\section*{Strain derivatives in the metric-tensor formulation}

\subsection*{Premises and conventions}

Hartree atomic units are used. Indices $a,b,c,d$ are Cartesian; $i,j$ label primitive vectors.

\begin{enumerate}
\item The crystal is periodic, with a neutral cell and no macroscopic electric field. The primitive vectors are $\mathbf R_i$, the cell volume is $\Omega$, and the reciprocal vectors $\mathbf G_i$ obey $\mathbf R_i\cdot\mathbf G_j=2\pi\delta_{ij}$.
\item The energy per cell is the spin-unpolarised Kohn--Sham functional in the local density approximation, $E=T+E_{\rm H}+E_{\rm xc}+E_{\rm loc}+E_{\rm ii}$. Ion $\kappa$ has charge $Z_\kappa$ and a spherical local pseudopotential with tail $-Z_\kappa/r$.
\item The crystal is an insulator. The weights $f_{nk}$ (occupation times Brillouin-zone weight) do not depend on strain.
\item The reduced wave vectors and the integer labels of the plane waves are the same at every strain. The minimising orbitals are twice differentiable in the strain.
\item The strain is homogeneous, $\mathbf r\to(1+\eta)\mathbf r$, with $\eta$ symmetric and its eigenvalues between $-1$ and $1$.
\end{enumerate}

Derivatives are taken at $\eta=0$. The symbol $\partial/\partial\eta_{ab}$ means $d/dt$ along
\begin{equation}
\eta=tS^{ab},\qquad S^{ab}=\tfrac12\left(\mathbf e_a\mathbf e_b^{T}+\mathbf e_b\mathbf e_a^{T}\right),
\label{eq:S}
\end{equation}
with Cartesian unit vectors $\mathbf e_a$. Then $\delta F=\sum_{ab}(\partial F/\partial\eta_{ab})\,\delta\eta_{ab}$, summed over all nine pairs.

\subsection*{Step 1. Metrics and volume}

The strained primitive vectors are $(1+\eta)\mathbf R_i$. The duality condition is preserved by $(1+\eta)^{-1}\mathbf G_i$, because $\eta$ is symmetric. The real-space metric $\Xi$, the reciprocal metric $\Upsilon$ and the volume become
\begin{equation}
\begin{aligned}
\Xi_{ij}(\eta)&=\mathbf R_i\cdot(1+\eta)^2\,\mathbf R_j,\\
\Upsilon_{ij}(\eta)&=\mathbf G_i\cdot(1+\eta)^{-2}\,\mathbf G_j,\\
\Omega(\eta)&=\Omega\det(1+\eta).
\end{aligned}
\label{eq:metrics}
\end{equation}
By premise 5 the binomial and logarithmic series converge. With $\det(1+\eta)=\exp{\rm tr}\ln(1+\eta)$,
\begin{equation}
\begin{aligned}
(1+\eta)^{-2}&=1-2\eta+3\eta^2+O(\eta^3),\\
[\det(1+\eta)]^{\pm1}&=1\pm{\rm tr}\,\eta+\tfrac12\left[({\rm tr}\,\eta)^2\mp{\rm tr}\,\eta^2\right]+O(\eta^3).
\end{aligned}
\label{eq:series}
\end{equation}
Insert \eqref{eq:S}, and use $2\,\mathbf x\cdot S^{ab}\mathbf y=x_ay_b+x_by_a$ and ${\rm tr}\,S^{ab}=\delta_{ab}$:
\begin{equation}
\begin{aligned}
\frac{\partial\Xi_{ij}}{\partial\eta_{ab}}&=R_{ia}R_{jb}+R_{ib}R_{ja},\\
\frac{\partial\Upsilon_{ij}}{\partial\eta_{ab}}&=-\left(G_{ia}G_{jb}+G_{ib}G_{ja}\right),\\
\frac{\partial\Omega}{\partial\eta_{ab}}&=\Omega\,\delta_{ab}.
\end{aligned}
\label{eq:dmetric}
\end{equation}

\subsection*{Step 2. Reduced coordinates}

In this step and the next, lengths and volumes are those of the cell at arbitrary strain. Write
\begin{equation}
\mathbf r=\sum_i\xi_i\mathbf R_i,\qquad
\mathbf G=\sum_i m_i\mathbf G_i,\qquad
\mathbf K=\mathbf k+\mathbf G=\sum_i(\tilde k_i+m_i)\mathbf G_i,
\end{equation}
with integers $m_i$. The cell is the unit cube in $\xi$ at every strain. The ions sit at reduced positions $\tau_\kappa$, held fixed. The phase $\mathbf K\cdot\mathbf r=2\pi(\tilde k+m)\cdot\xi$ contains no strain. Expand the orbitals as
\begin{equation}
\psi_{nk}=\Omega^{-1/2}\sum_m\phi_{nk}(m)\,e^{2\pi i(\tilde k+m)\cdot\xi}.
\end{equation}
Since $d^3r=\Omega\,d^3\xi$, orthonormality reads
\begin{equation}
\sum_m\phi_{nk}^*(m)\,\phi_{n'k}(m)=\delta_{nn'},
\label{eq:ortho}
\end{equation}
which is free of strain. The density $\rho=\sum_{nk}f_{nk}|\psi_{nk}|^2=\sum_{\mathbf G}\rho_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$ takes the form
\begin{equation}
\rho=\frac{N(\xi)}{\Omega},\qquad
\rho_{\mathbf G}=\frac{N_m}{\Omega},\qquad
N_m=\int d^3\xi\,N(\xi)\,e^{-2\pi i m\cdot\xi},
\label{eq:rho}
\end{equation}
where $N$ is determined by the coefficients $\phi$ and the weights. A derivative at fixed $\phi$ is called \emph{frozen}. It holds $N_m$ fixed, while $\rho_{\mathbf G}$ varies as $1/\Omega$.

An interionic vector is $\mathbf D=\sum_i x_i\mathbf R_i$, with $x=p+\tau_\kappa-\tau_{\kappa'}$ and $p$ an integer triple. Squared lengths are contractions of strain-free numbers with the metrics:
\begin{equation}
K^2=\sum_{ij}(\tilde k_i+m_i)\,\Upsilon_{ij}\,(\tilde k_j+m_j),\qquad
D^2=\sum_{ij}x_i\,\Xi_{ij}\,x_j.
\label{eq:lengths}
\end{equation}
The case $\tilde k=0$ gives $G^2$.

\subsection*{Step 3. The energy terms}

The operator $-\tfrac12\nabla^2$ is diagonal in plane waves:
\begin{equation}
T=\tfrac12\sum_{nkm}f_{nk}|\phi_{nk}(m)|^2K^2.
\label{eq:T}
\end{equation}
The Coulomb divergences at $\mathbf G=0$ cancel among $E_{\rm H}$, $E_{\rm loc}$ and $E_{\rm ii}$ because the cell is neutral. A prime on a sum omits $\mathbf G=0$ or $\mathbf D=0$.

Poisson's equation gives $V_{\rm H}(\mathbf G)=4\pi\rho_{\mathbf G}/G^2$. Parseval's theorem applied to $\tfrac12\int\rho V_{\rm H}\,d^3r$ then gives
\begin{equation}
E_{\rm H}=2\pi\Omega{\sum_{\mathbf G}}'\frac{|\rho_{\mathbf G}|^2}{G^2}
=\frac{2\pi}{\Omega}{\sum_m}'\frac{|N_m|^2}{G^2}.
\label{eq:EH}
\end{equation}
Let $e_{\rm xc}(\rho)$ be the exchange-correlation energy per volume. Let $v_\kappa(G)$ be the Fourier transform of the pseudopotential, with $v_\kappa(0)$ defined as the limit of $v_\kappa(G)+4\pi Z_\kappa/G^2$. Then
\begin{equation}
E_{\rm xc}=\Omega\int d^3\xi\;e_{\rm xc}\!\left(\frac{N(\xi)}{\Omega}\right),\qquad
E_{\rm loc}=\frac1\Omega\sum_{m\kappa}N_m^*\,e^{-2\pi i m\cdot\tau_\kappa}\,v_\kappa(G).
\label{eq:xcloc}
\end{equation}
The ion--ion energy is Ewald's sum, with a fixed splitting parameter $\lambda>0$:
\begin{equation}
\begin{aligned}
E_{\rm ii}&=E_{\rm rec}+\tfrac12{\sum_{p\kappa\kappa'}}'Z_\kappa Z_{\kappa'}\,g(D)-\frac{\lambda}{\sqrt\pi}\sum_\kappa Z_\kappa^2,\\
E_{\rm rec}&=\frac{2\pi}{\Omega}{\sum_m}'|Q_m|^2\,\frac{e^{-G^2/4\lambda^2}}{G^2}-\frac{\pi Q_0^2}{2\lambda^2\Omega}.
\end{aligned}
\label{eq:ewald}
\end{equation}
Here $g(D)={\rm erfc}(\lambda D)/D$ and $Q_m=\sum_\kappa Z_\kappa e^{-2\pi i m\cdot\tau_\kappa}$.

In \eqref{eq:T}--\eqref{eq:ewald} the strain-dependent quantities at fixed $\phi$ are $K^2$, $G^2$, $D^2$ and $\Omega$. By \eqref{eq:lengths}, \emph{strain enters the energy only through the two metrics and the volume.}

Contracting \eqref{eq:dmetric} with the reduced components gives the rules for all terms:
\begin{equation}
\frac{\partial K^2}{\partial\eta_{ab}}=-2K_aK_b,\qquad
\frac{\partial D^2}{\partial\eta_{ab}}=2D_aD_b,\qquad
\frac{\partial\Omega^{-1}}{\partial\eta_{ab}}=-\frac{\delta_{ab}}{\Omega}.
\label{eq:rules}
\end{equation}

\subsection*{Step 4. Frozen derivatives give the stress}

Let $E_0(\eta)$ be the minimum of $E(\phi,\eta)$ under \eqref{eq:ortho}. At the minimum, the gradient of $E$ in $\phi$ is a linear combination of the gradients of the constraints (Lagrange multipliers). The constraints contain no strain, so $d\phi/d\eta_{ab}$ is orthogonal to their gradients. The chain-rule term through $\phi$ therefore vanishes. The stress, positive in tension, is
\begin{equation}
\sigma_{ab}\equiv\frac1\Omega\frac{dE_0}{d\eta_{ab}}
=\frac1\Omega\left.\frac{\partial E}{\partial\eta_{ab}}\right|_\phi.
\label{eq:stress}
\end{equation}
The coefficients $\phi(0)$ satisfy \eqref{eq:ortho} at every strain. Hence $E_0(\eta)\le E(\phi(0),\eta)$, with equal values and slopes at $\eta=0$. Along any line $\eta=tA$, the frozen second derivative of the total energy is thus an upper bound on $d^2E_0/dt^2$.

\subsection*{Step 5. Kinetic term}

From here on $\mathbf K$, $\mathbf G$, $\mathbf D$ and $\Omega$ refer to the unstrained cell. By \eqref{eq:metrics} and \eqref{eq:series}, the kinetic energy of one plane wave becomes
\begin{equation}
\tfrac12\,\mathbf K\cdot(1+\eta)^{-2}\mathbf K
=\tfrac12\,\mathbf K\cdot\left(1-2\eta+3\eta^2\right)\mathbf K+O(\eta^3).
\label{eq:kin}
\end{equation}
The linear term gives
\begin{equation}
\frac{\partial T}{\partial\eta_{ab}}=-\sum_{nkm}f_{nk}|\phi_{nk}(m)|^2K_aK_b.
\label{eq:dT}
\end{equation}
For the second derivative put $\eta=tS^{ab}+t'S^{cd}$. The coefficient of $tt'$ in \eqref{eq:kin} is $3(S^{ab}\mathbf K)\cdot(S^{cd}\mathbf K)$, so
\begin{equation}
\begin{aligned}
\frac{\partial^2T}{\partial\eta_{ab}\,\partial\eta_{cd}}
=\tfrac34\sum_{nkm}f_{nk}|\phi_{nk}(m)|^2\big(&\delta_{ac}K_bK_d+\delta_{ad}K_bK_c\\
&+\delta_{bc}K_aK_d+\delta_{bd}K_aK_c\big).
\end{aligned}
\end{equation}

\subsection*{Step 6. Hartree term}

Differentiate the second form of \eqref{eq:EH} at fixed $N_m$. The factor $1/\Omega$ gives $-\delta_{ab}E_{\rm H}$. By \eqref{eq:rules}, $\partial G^{-2}/\partial\eta_{ab}=2G_aG_b/G^4$. Restoring $N_m=\Omega\rho_{\mathbf G}$,
\begin{equation}
\boxed{\;\frac{\partial E_{\rm H}}{\partial\eta_{ab}}
=-\delta_{ab}E_{\rm H}+4\pi\Omega{\sum_{\mathbf G}}'|\rho_{\mathbf G}|^2\,\frac{G_aG_b}{G^4}\;}
\label{eq:dEH}
\end{equation}
The traces of \eqref{eq:dT} and \eqref{eq:dEH} are $-2T$ and $-3E_{\rm H}+2E_{\rm H}=-E_{\rm H}$. They match the scalings $T\propto(1+t)^{-2}$ and $E_{\rm H}\propto(1+t)^{-1}$ that \eqref{eq:T} and \eqref{eq:EH} give for a uniform dilation by $1+t$.

For the second order take $\eta=tA$. Define $u_1=\mathbf G\cdot A\mathbf G/G^2$ and $u_2=\mathbf G\cdot A^2\mathbf G/G^2$. Strain multiplies $G^2$ by $1-2u_1t+3u_2t^2+O(t^3)$, and so multiplies $G^{-2}$ by $1+2u_1t+(4u_1^2-3u_2)t^2+O(t^3)$. Combine this with the inverse determinant in \eqref{eq:series}:
\begin{equation}
\begin{aligned}
E_{\rm H}(t)&={\sum_{\mathbf G}}'E_{\mathbf G}\left[1+(2u_1-{\rm tr}A)\,t+B\,t^2\right]+O(t^3),\\
B&=\tfrac12\left[({\rm tr}A)^2+{\rm tr}A^2\right]-2u_1\,{\rm tr}A+4u_1^2-3u_2,
\end{aligned}
\label{eq:EH2}
\end{equation}
where $E_{\mathbf G}=2\pi\Omega|\rho_{\mathbf G}|^2/G^2$.

\subsection*{Step 7. Remaining terms}

Apply \eqref{eq:rules} to \eqref{eq:xcloc} and \eqref{eq:ewald}, with $v_{\rm xc}=de_{\rm xc}/d\rho$:
\begin{equation}
\begin{aligned}
\frac{\partial E_{\rm xc}}{\partial\eta_{ab}}&=\delta_{ab}\left(E_{\rm xc}-\int_\Omega\rho\,v_{\rm xc}\,d^3r\right),\\
\frac{\partial E_{\rm loc}}{\partial\eta_{ab}}&=-\delta_{ab}E_{\rm loc}
-\frac1\Omega{\sum_{m\kappa}}'N_m^*\,e^{-2\pi i m\cdot\tau_\kappa}\,\frac{dv_\kappa}{dG}\,\frac{G_aG_b}{G},\\
\frac{\partial E_{\rm ii}}{\partial\eta_{ab}}&=-\delta_{ab}E_{\rm rec}
+\frac{4\pi}{\Omega}{\sum_m}'|Q_m|^2e^{-G^2/4\lambda^2}\left(1+\frac{G^2}{4\lambda^2}\right)\frac{G_aG_b}{G^4}\\
&\quad+\tfrac12{\sum_{p\kappa\kappa'}}'Z_\kappa Z_{\kappa'}\,\frac{dg}{dD}\,\frac{D_aD_b}{D}.
\end{aligned}
\label{eq:rest}
\end{equation}
The sum of \eqref{eq:dT}, \eqref{eq:dEH} and \eqref{eq:rest}, divided by $\Omega$, is the stress \eqref{eq:stress} under premises 1--5.

\subsection*{Illustration: a model of wurtzite GaN under biaxial strain}

\emph{Cell.} Take $\mathbf R_1=a_L(1,0,0)$, $\mathbf R_2=a_L(-1/2,\sqrt3/2,0)$ and $\mathbf R_3=c_L(0,0,1)$, with assumed $a_L=3.2$~\AA{} and $c_L=5.2$~\AA. Then $\Omega=\sqrt3\,a_L^2c_L/2$ and
\begin{equation}
G^2=\frac{16\pi^2}{3a_L^2}\left(m_1^2+m_1m_2+m_2^2\right)+\frac{4\pi^2}{c_L^2}\,m_3^2.
\end{equation}

\emph{Density.} Put an assumed $N_e=8$ electrons on each anion site, $(1/3,2/3,0)$ and $(2/3,1/3,1/2)$. Each cloud is a Gaussian proportional to $e^{-r^2/2w^2}$, with assumed $w=1.0$~\AA. From \eqref{eq:rho},
\begin{equation}
|N_m|^2=N_e^2\,W\,e^{-G^2w^2},\qquad
W=4\cos^2\!\left[\pi\left(\frac{m_1-m_2}{3}+\frac{m_3}{2}\right)\right].
\end{equation}
The model density keeps $m=0$ and the three stars (sets of symmetry-related vectors) tabulated below. It is positive, since ${\sum}'|N_m|/N_0=0.72<1$. All results that follow are the model's.

Let $z=G_z^2/G^2$, and let $E_s$ be the sum of $E_{\mathbf G}$ over star $s$.

\begin{center}
\begin{tabular}{cccccc}
star & vectors & $W$ & $z$ & $G^2/2$ (eV) & $E_s$ (eV)\\
\hline
$(1,0,0)$ & 6 & 1 & 0 & 19.58 & 0.858\\
$(0,0,2)$ & 2 & 4 & 1 & 22.25 & 0.500\\
$(1,0,1)$ & 12 & 3 & 0.221 & 25.15 & 0.931
\end{tabular}
\end{center}

The total is $E_{\rm H}=2.290$~eV, and $\bar z=\sum_sE_sz_s/E_{\rm H}=0.308$.

\emph{Hartree stress.} By sixfold symmetry, $G_aG_b/G^2$ averages over a star to ${\rm diag}\big((1-z)/2,(1-z)/2,z\big)$. Equation \eqref{eq:dEH} gives
\begin{equation}
\begin{aligned}
\sigma^{\rm H}_{xx}=\sigma^{\rm H}_{yy}&=-\bar z\,\frac{E_{\rm H}}{\Omega}=-2.45\ {\rm GPa},\\
\sigma^{\rm H}_{zz}&=(2\bar z-1)\,\frac{E_{\rm H}}{\Omega}=-3.05\ {\rm GPa}.
\end{aligned}
\end{equation}

\emph{Strain path.} Impose $\eta_{xx}=\eta_{yy}=t$ on a stress-free crystal and leave the basal surface free. In linear elasticity the total normal stress is $2C_{13}t+C_{33}\eta_{zz}=0$. Hence $A={\rm diag}(1,1,-\nu)$ with $\nu=2C_{13}/C_{33}$. The compiled value $C_{33}=398$~GPa (Oses 2018) and an assumed $C_{13}=100$~GPa give $\nu=0.503$.

On this path $u_1=1-z-\nu z$ and $u_2=1-z+\nu^2z$. The unexpanded forms from \eqref{eq:metrics} are
\begin{equation}
\Omega(t)=\Omega\,(1+t)^2(1-\nu t),\qquad
G^2(t)=G^2\left[\frac{1-z}{(1+t)^2}+\frac{z}{(1-\nu t)^2}\right].
\label{eq:path}
\end{equation}

\emph{Kinetic shifts.} Take $t=-0.01$. For plane waves at $\mathbf k=0$, the two orders of \eqref{eq:kin} and the unexpanded shift are, in meV:

\begin{center}
\begin{tabular}{cccc}
star & $-G^2u_1t$ & $\tfrac32G^2u_2t^2$ & $\tfrac12[G^2(t)-G^2]$\\
\hline
$(1,0,0)$ & $391.7$ & $5.9$ & $397.7$\\
$(0,0,2)$ & $-223.6$ & $1.7$ & $-221.9$\\
$(1,0,1)$ & $335.8$ & $6.3$ & $342.2$
\end{tabular}
\end{center}

In-plane compression raises the kinetic energy of the in-plane waves. The accompanying expansion along $\mathbf R_3$ lowers that of the axial waves.

\emph{Hartree shift.} The first-order change is $t\,\Omega\,(2\sigma^{\rm H}_{xx}-\nu\sigma^{\rm H}_{zz})=9.719$~meV. The $t^2$ term of \eqref{eq:EH2} adds $0.178$~meV, for a sum of $9.897$~meV. Inserting \eqref{eq:path} directly into \eqref{eq:EH} at fixed $N_m$ gives $9.900$~meV. The two values agree to better than one part in a thousand.

The in-plane strain $t$ runs from -0.1 to 0.1 in the figure, which compares the unexpanded Hartree shift with its first- and second-order forms at fixed $N_m$ and $\nu=0.503$. The Hartree stress gives the tangent at $t=0$, and the unexpanded shift lies above this line under both compression and tension. The $t^2$ term of \eqref{eq:EH2} accounts for most of the gap, leaving a small remainder toward the ends of the range.

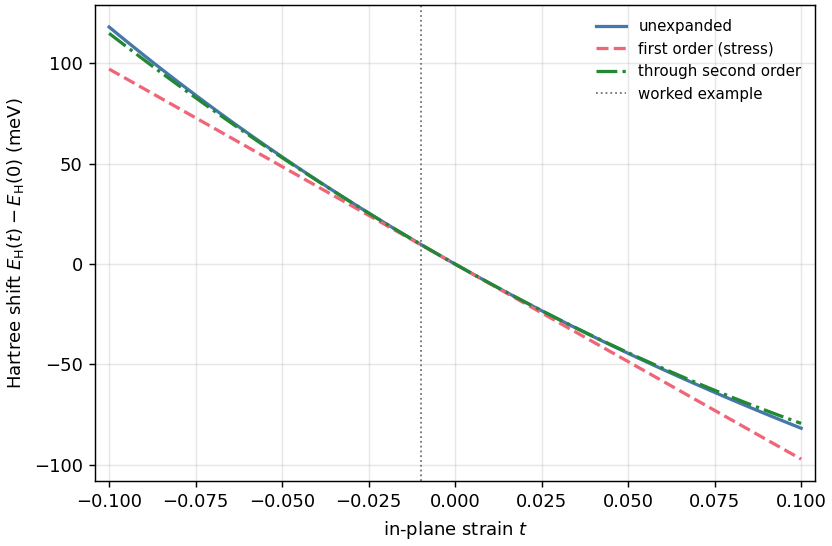

